## Lagrange multipliers for holonomic constraints

### Premises and notation

Consider $N$ classical point masses in an inertial frame. Their Cartesian coordinates form a column vector $q$ with $3N$ components, and $v=\dot q$ and $a=\ddot q$ are the velocity and the acceleration. The mass matrix $M$ is constant and diagonal, with each positive mass entered three times. The applied force $F(q,v,t)$ is a known smooth function that contains every force except those that maintain the constraints. Bold symbols denote three-component vectors. The derivation rests on three premises.

**1. The constraints are holonomic and independent of time.** The motion obeys $K<3N$ equations

$$
\sigma_k(q)=0,\qquad k=1,\dots,K, \tag{1}
$$

with smooth functions $\sigma_k$, which we collect in a column vector $\sigma$. The configurations that satisfy (1) form the constraint surface. The $K\times 3N$ Jacobian $G$ and the $K$ Hessian matrices $H_k$ have the elements

$$
G_{k\alpha}=\frac{\partial\sigma_k}{\partial q_\alpha},\qquad
(H_k)_{\alpha\beta}=\frac{\partial^2\sigma_k}{\partial q_\alpha\,\partial q_\beta}.
$$

**2. The constraints are independent.** The rows of $G$ are linearly independent on the constraint surface. By the implicit function theorem the surface then has dimension $3N-K$, and its tangent vectors $w$ are the solutions of $Gw=0$.

**3. The constraints are ideal.** The constraint force $C$, defined by Newton's law $Ma=F+C$, satisfies d'Alembert's principle: $w^{\mathsf T}C=0$ for every tangent vector $w$.

### The form of the constraint force

Premise 3 places $C$ in the orthogonal complement of the null space of $G$. The orthogonal complement of the null space of a matrix is spanned by its rows, so $C$ is a linear combination of the gradients of the $\sigma_k$. We write this combination as $C=-G^{\mathsf T}\lambda$, which fixes the sign convention and gives the equation of motion

$$
Ma=F-G^{\mathsf T}\lambda. \tag{2}
$$

The $K$ components of $\lambda$ are the Lagrange multipliers. By premise 2, a given $C$ corresponds to a single $\lambda$. A positive $\lambda_k$ describes a force in the direction of decreasing $\sigma_k$.

### Solving for the multipliers

Equation (2) supplies $3N$ relations for the $3N+K$ unknowns $a$ and $\lambda$. The remaining $K$ relations follow from (1), which holds at every instant and can therefore be differentiated along the motion. The chain rule gives

$$
\dot\sigma=Gv=0. \tag{3}
$$

The velocity is thus tangent to the surface. We call a state $(q,v)$ admissible if it satisfies both (1) and (3).

In the second derivative, both $v$ and $G$ vary. Since $\dot G_{k\alpha}=\sum_\beta (H_k)_{\alpha\beta}v_\beta$, we obtain

$$
\ddot\sigma=Ga+h,\qquad h_k=v^{\mathsf T}H_k\,v. \tag{4}
$$

The vector $h$ is the value that $\ddot\sigma$ would have if every particle continued in a straight line at constant speed. Inserting $a=M^{-1}(F-G^{\mathsf T}\lambda)$ from (2) into (4) yields, for any choice of multipliers,

$$
\ddot\sigma=GM^{-1}F+h-Z\lambda,\qquad Z=GM^{-1}G^{\mathsf T}. \tag{5}
$$

The $K\times K$ matrix $Z$ is symmetric because $M$ is. To show that it is invertible, take any nonzero vector $y$ with $K$ components. Premise 2 implies $G^{\mathsf T}y\neq0$, and the masses are positive, so

$$
y^{\mathsf T}Zy=(G^{\mathsf T}y)^{\mathsf T}M^{-1}(G^{\mathsf T}y)>0.
$$

Hence $Z$ is positive definite, and the requirement $\ddot\sigma=0$ has the unique solution

$$
\boxed{\;\lambda=Z^{-1}\left(GM^{-1}F+h\right),\qquad h_k=v^{\mathsf T}H_k\,v.\;} \tag{6}
$$

The multipliers are determined by the instantaneous state and the applied force. The first term is linear in $F$ and cancels the part of the applied acceleration that would change $\sigma$. The second is quadratic in $v$ and bends the trajectory so that it follows the surface.

### The multipliers keep the motion on the surface

So far (6) is a necessary condition. To prove that it is sufficient, note that $\det Z$ is continuous, so $Z$ stays invertible in a neighbourhood of the surface. There (6) defines a smooth function $\lambda(q,v,t)$, and (2) becomes an ordinary differential equation with a smooth right-hand side. By the Picard–Lindelöf theorem it has a unique local solution for each initial state. Along that solution, (5) and (6) give $\ddot\sigma=0$, and two integrations give

$$
\sigma(t)=\sigma(0)+t\,(Gv)_{t=0}. \tag{7}
$$

An admissible initial state makes both terms vanish, so the solution satisfies the constraints for as long as it exists. Equation (7) also shows that the multipliers do not repair an inadmissible initial state. While the trajectory remains in the neighbourhood, an initial error in $\sigma$ persists, and an initial error in $Gv$ makes $\sigma$ change linearly with time.

### Work and energy

The power of the constraint force follows from (3):

$$
v^{\mathsf T}C=-v^{\mathsf T}G^{\mathsf T}\lambda=-(Gv)^{\mathsf T}\lambda=0. \tag{8}
$$

Premise 1 enters here, because for constraints independent of time the actual velocity is one of the tangent vectors of premise 3. The kinetic energy $T=\tfrac12v^{\mathsf T}Mv$ therefore obeys

$$
\dot T=v^{\mathsf T}Ma=v^{\mathsf T}F.
$$

If $F=-\partial U/\partial q$ for a potential $U(q)$, the right-hand side equals $-\dot U$, and $T+U$ is conserved. Equation (8) concerns the sum over all particles. Its individual terms need not vanish, so a constraint can transfer energy from one particle to another.

### Changing the constraint functions

The same surface is described by $\tilde\sigma=S(q)\,\sigma$, where $S$ is a smooth invertible $K\times K$ matrix. The product rule gives

$$
\ddot{\tilde\sigma}=S\ddot\sigma+2\dot S\dot\sigma+\ddot S\sigma.
$$

In an admissible state the last two terms vanish, whatever the acceleration. Comparison with (4) then shows that $\tilde G=SG$ and $\tilde h=Sh$, so that $\tilde Z=SZS^{\mathsf T}$. Substitution in (6) gives

$$
\tilde\lambda=(S^{\mathsf T})^{-1}\lambda,\qquad
\tilde G^{\mathsf T}\tilde\lambda=G^{\mathsf T}\lambda. \tag{9}
$$

The values and units of the multipliers depend on how the constraints are written, while the constraint force and the trajectory do not.

### One bond

Let atoms $i$ and $j$ be held at a distance $d>0$. Define $\mathbf r=\mathbf r_i-\mathbf r_j$, its length $r$, the unit vector $\mathbf n=\mathbf r/r$ and the relative velocity $\mathbf u=\mathbf v_i-\mathbf v_j$. We choose

$$
\sigma=r-d.
$$

Its first derivative is $\dot\sigma=\mathbf n\cdot\mathbf u$. The single row of $G$ therefore holds $\mathbf n^{\mathsf T}$ in the columns of atom $i$ and $-\mathbf n^{\mathsf T}$ in those of atom $j$. By (2), the constraint forces are $-\lambda\mathbf n$ on $i$ and $+\lambda\mathbf n$ on $j$. For positive $\lambda$ they pull the atoms toward each other, so $\lambda$ is the tension in the bond.

Differentiating $\mathbf n=\mathbf r/r$ gives $\dot{\mathbf n}=[\mathbf u-(\mathbf n\cdot\mathbf u)\mathbf n]/r$, and hence

$$
\ddot\sigma=\mathbf n\cdot(\mathbf a_i-\mathbf a_j)+\frac{|\mathbf u|^2-(\mathbf n\cdot\mathbf u)^2}{r}.
$$

By (4), the second term is $h$. In an admissible state $r=d$ and $\mathbf n\cdot\mathbf u=0$, so the ingredients of (6) are

$$
h=\frac{|\mathbf u|^2}{d},\qquad
Z=\frac1{m_i}+\frac1{m_j}\equiv\frac1\mu,\qquad
GM^{-1}F=\mathbf n\cdot\left(\frac{\mathbf F_i}{m_i}-\frac{\mathbf F_j}{m_j}\right)\equiv g.
$$

Here $\mu$ is the reduced mass, and $g$ is the component along the bond of the relative acceleration that the applied forces would produce without the constraint. The tension is

$$
\lambda=\frac{\mu|\mathbf u|^2}{d}+\mu g. \tag{10}
$$

The first term is the centripetal force. In a free pair rotating at angular speed $\omega=|\mathbf u|/d$, atom $i$ circles the centre of mass at radius $m_jd/(m_i+m_j)$ and requires a force $\mu\omega^2d$, which is the value given by (10). The second term transmits the applied load: for a pair at rest with $\mathbf F_i=-\mathbf F_j=f\mathbf n$, we have $g=f/\mu$ and $\lambda=f$.

The alternative function $\tilde\sigma=r^2-d^2=(r+d)\,\sigma$ has $S=2d$ on the surface. By (9), its multiplier is the tension divided by $2d$.

### Two bonds that share an atom

Take a model water molecule with an oxygen atom of mass $m_{\mathrm O}$ and two hydrogen atoms, labelled 1 and 2, each of mass $m_{\mathrm H}$. Both O–H distances are constrained:

$$
\sigma_k=|\mathbf r_k-\mathbf r_{\mathrm O}|-d,\qquad k=1,2.
$$

Let $\mathbf n_k$ be the unit vector from O to hydrogen $k$, and let $\mathbf u_k=\mathbf v_k-\mathbf v_{\mathrm O}$. The bond angle $\theta$, defined by $\cos\theta=\mathbf n_1\cdot\mathbf n_2$, is free to change, and seven of the nine degrees of freedom remain. With the coordinates ordered as $(\mathbf r_{\mathrm O},\mathbf r_1,\mathbf r_2)$, each bond contributes a row of the form found above:

$$
G=\begin{pmatrix}-\mathbf n_1^{\mathsf T}&\mathbf n_1^{\mathsf T}&0\\-\mathbf n_2^{\mathsf T}&0&\mathbf n_2^{\mathsf T}\end{pmatrix}.
$$

Each diagonal element of $Z$ is $1/m_{\mathrm O}+1/m_{\mathrm H}=1/\mu$. The two rows overlap in the oxygen columns, which give the off-diagonal element $\cos\theta/m_{\mathrm O}$. Thus

$$
Z=\frac1\mu\begin{pmatrix}1&\kappa\\\kappa&1\end{pmatrix},\qquad
\kappa=\frac{\mu\cos\theta}{m_{\mathrm O}}=\frac{m_{\mathrm H}\cos\theta}{m_{\mathrm H}+m_{\mathrm O}}. \tag{11}
$$

Since $|\kappa|<1$, the determinant $(1-\kappa^2)/\mu^2$ is positive, and premise 2 holds at every angle, including the linear configuration.

Let $\tau_k$ be the tension (10) that bond $k$ would carry if the other constraint were absent:

$$
\tau_k=\frac{\mu|\mathbf u_k|^2}{d}+\mu g_k,\qquad
g_k=\mathbf n_k\cdot\left(\frac{\mathbf F_k}{m_{\mathrm H}}-\frac{\mathbf F_{\mathrm O}}{m_{\mathrm O}}\right). \tag{12}
$$

Equation (5) then reads

$$
\mu\ddot\sigma_1=\tau_1-\lambda_1-\kappa\lambda_2,\qquad
\mu\ddot\sigma_2=\tau_2-\lambda_2-\kappa\lambda_1. \tag{13}
$$

Setting both expressions to zero and solving gives

$$
\lambda_1=\frac{\tau_1-\kappa\tau_2}{1-\kappa^2},\qquad
\lambda_2=\frac{\tau_2-\kappa\tau_1}{1-\kappa^2}. \tag{14}
$$

The constraint forces are $-\lambda_k\mathbf n_k$ on hydrogen $k$ and $\lambda_1\mathbf n_1+\lambda_2\mathbf n_2$ on the oxygen. The bonds are coupled because a tension in one accelerates the shared atom, and that acceleration has a component along the other. At a right angle this component vanishes and $\lambda_k=\tau_k$. At an obtuse angle $\kappa<0$, and tension in one bond raises the tension in the other.

### Numerical illustration

Take masses of 1.008 amu for hydrogen and 15.999 amu for oxygen. The model has an assumed bond length of 1.0 Å and an assumed instantaneous angle of 105°, and the results below belong to this model. Choose axes such that $\mathbf n_1=(1,0,0)$ and $\mathbf n_2=(\cos\theta,\sin\theta,0)$.

Let the oxygen move along $x$ with speed $V$ = 400 m/s. Let $\mathbf u_1$ be 2500 m/s along $y$ and $\mathbf u_2$ be 1500 m/s along $z$. Each $\mathbf u_k$ is perpendicular to its bond, so the state is admissible. The applied forces at this instant are prescribed as follows.

| Atom | $F_x$ (eV/Å) | $F_y$ (eV/Å) | $F_z$ (eV/Å) |
|---|---|---|---|
| O | −0.10 | 0.05 | 0 |
| H 1 | 0.20 | 0.05 | 0 |
| H 2 | 0.05 | −0.10 | 0.05 |

The reduced mass is $\mu$ = 0.9483 amu, and (11) gives $\kappa$ = −0.0153. Equations (12) and (14) give the following forces.

| Quantity (eV/Å) | Bond 1 | Bond 2 |
|---|---|---|
| Centripetal term $\mu u_k^2/d$ | 0.0614 | 0.0221 |
| Applied-force term $\mu g_k$ | 0.1941 | -0.1074 |
| Single-bond tension $\tau_k$ | 0.2555 | -0.0853 |
| Multiplier $\lambda_k$ | 0.2542 | -0.0814 |

Bond 1 is under tension. Bond 2 is under compression, because the applied forces push its atoms together more strongly than its rotation requires.

Using $\tau_k$ in place of $\lambda_k$ would overstate the magnitudes of the two multipliers by 0.49% and 4.8%. By (13), the bond lengths would then have the second derivatives $\ddot\sigma_1=-\kappa\tau_2/\mu$ = −13.3 Å/ps² and $\ddot\sigma_2=-\kappa\tau_1/\mu$ = 39.9 Å/ps², and the molecule would leave the constraint surface.

How does the error of the single-bond tension depend on the bond angle? The plot compares $\tau_2$ with $\lambda_2$ as $\mathbf n_2$ turns in the $xy$ plane, with the masses, bond length, velocities and applied forces held at the values above. By (13) the curves differ by $\lambda_2-\tau_2=-\kappa\lambda_1$, so they cross at a right angle and are still close at 105°, but in the linear configuration $\tau_2$ gives about twice the true compression.

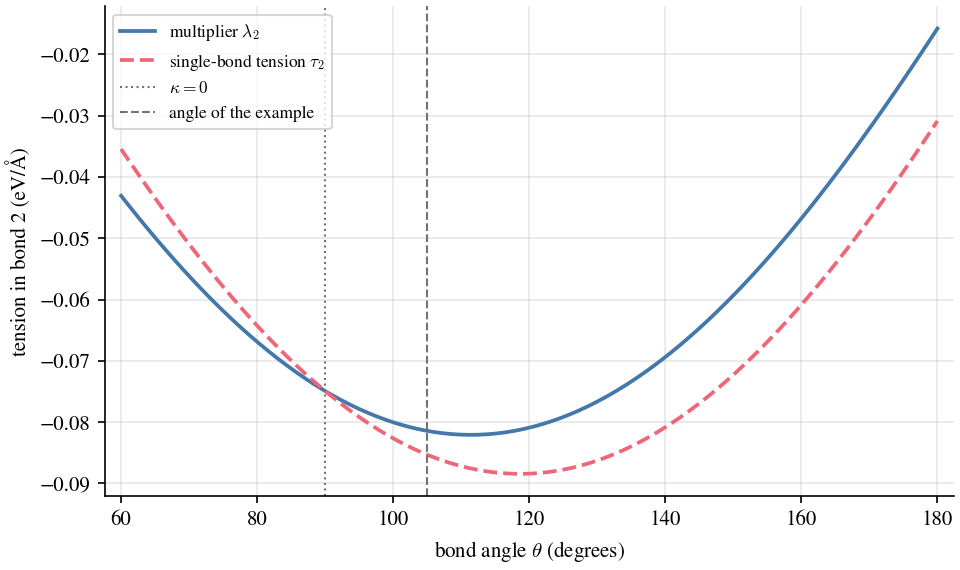

With the multipliers (14), and because $\mathbf n_k\cdot\mathbf u_k=0$, the constraint forces deliver the power $-\lambda_1V$ = -1.017 eV/ps to hydrogen 1 and $-\lambda_2V\cos\theta$ = -0.084 eV/ps to hydrogen 2. The oxygen receives $(\lambda_1+\lambda_2\cos\theta)V$ = 1.101 eV/ps. At this instant the bonds transfer energy from both hydrogen atoms to the oxygen, and the three powers sum to zero, as (8) requires.